For particles of mass m in an isotropic system, with β = 1/(kT) and exchange ignored, the momentum distribution to order ħ² is Maxwellian at the temperature

T_eff = T[1 + ħ²β³⟨F²⟩/(36m)],

where ⟨F²⟩ is the classical mean square force on a particle. The mean kinetic energy exceeds (3/2)kT by ΔK = ħ²β²⟨F²⟩/(24m), which equals ΔA, the free energy per particle minus its classical value.

The assumption examined here is that the series may be stopped at ħ². We drop it for a large harmonic crystal of cubic symmetry with one atom per primitive cell.

**Where the assumption enters**

A normal mode of angular frequency ω has a Gaussian momentum distribution and mean kinetic energy (kT/2)g(x), where x = βħω and g(x) = (x/2)coth(x/2).

*Predict: is one atom's momentum distribution Maxwellian beyond order ħ²?*

It is. The atom's momentum is a linear combination of independent Gaussian mode momenta, and cubic symmetry makes it isotropic. All atoms are equivalent, so T_eff/T is the average of g over the modes.

Write M₂, M₄, M₆ for the mode averages of x², x⁴, x⁶. Classically each mode contributes mω²kT to the sum of squared forces. With three modes per atom, ⟨F²⟩ = 3mM₂/(ħ²β³), and the opening formula becomes T_eff/T = 1 + M₂/12. The assumption therefore enters when g is replaced by 1 + x²/12.

**The first correction**

The partial-fraction expansion of coth gives

g = 1 + 2Σ uₙ/(1 + uₙ), with uₙ = [x/(2πn)]² and n = 1, 2, …

*Predict: does keeping just the first power of uₙ overestimate or underestimate ΔK?*

It overestimates it, since u/(1 + u) < u. Insert u/(1 + u) = u − u² + u³/(1 + u) and sum with ζ(2) = π²/6, ζ(4) = π⁴/90 and ζ(6) = π⁶/945:

g = 1 + x²/12 − x⁴/720 + r, with 0 < r < x⁶/30240 for x > 0.

Averaging g − 1 and multiplying by (3/2)kT gives

ΔK = kT(M₂/8 − M₄/480),

with a positive remainder below kT M₆/20160.

*Predict: does ΔK = ΔA survive?*

A mode's quantum and classical partition functions are 1/[2 sinh(x/2)] and 1/x, so its excess free energy is kT ln[sinh(x/2)/(x/2)] = kT(x²/24 − x⁴/2880 + …). Through order ħ⁴,

ΔA = kT(M₂/8 − M₄/960).

The equality fails: the ħ⁴ term of ΔK is twice that of ΔA.

**Copper at 300 K**

Assume a Debye spectrum, with mode density proportional to ω² up to kθ/ħ, and take the compiled value θ = 343 K for copper (Wikipedia). The numbers below belong to this model. With y = θ/T = 1.14,

M₂ = 3y²/5, M₄ = 3y⁴/7, M₆ = y⁶/3.

*Predict: with y above one, is the correction comparable to the leading term?*

Their ratio in ΔK is −M₄/(60M₂) = −y²/84, so the correction is just 1.56% of the leading term. Per atom, the ħ² term is 2.53 meV, the ħ⁴ term subtracts 0.0394 meV, and the remainder is below 9.5 × 10⁻⁴ meV.

The ħ² term raises T_eff by 19.6 K, and the ħ⁴ term lowers it by 0.305 K. At order ħ⁴, ΔK falls short of ΔA by 0.0197 meV per atom.

On cooling, ΔK and ΔA both fall below their common ħ² term, and ΔK falls faster. The plot shows each divided by that term, kT M₂/8, against T for the Debye spectrum with θ = 343 K held fixed, both from the unexpanded mode averages and through order ħ⁴. The ħ⁴ results follow the full ones closely at 300 K but lie increasingly too low as T drops well below θ.

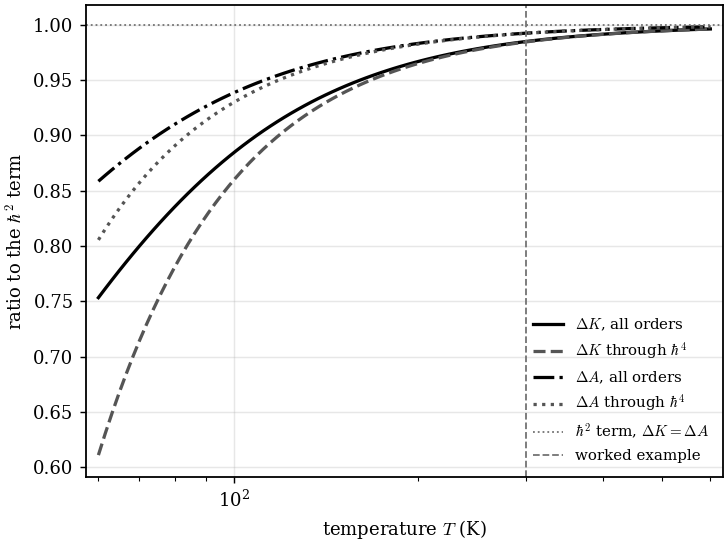

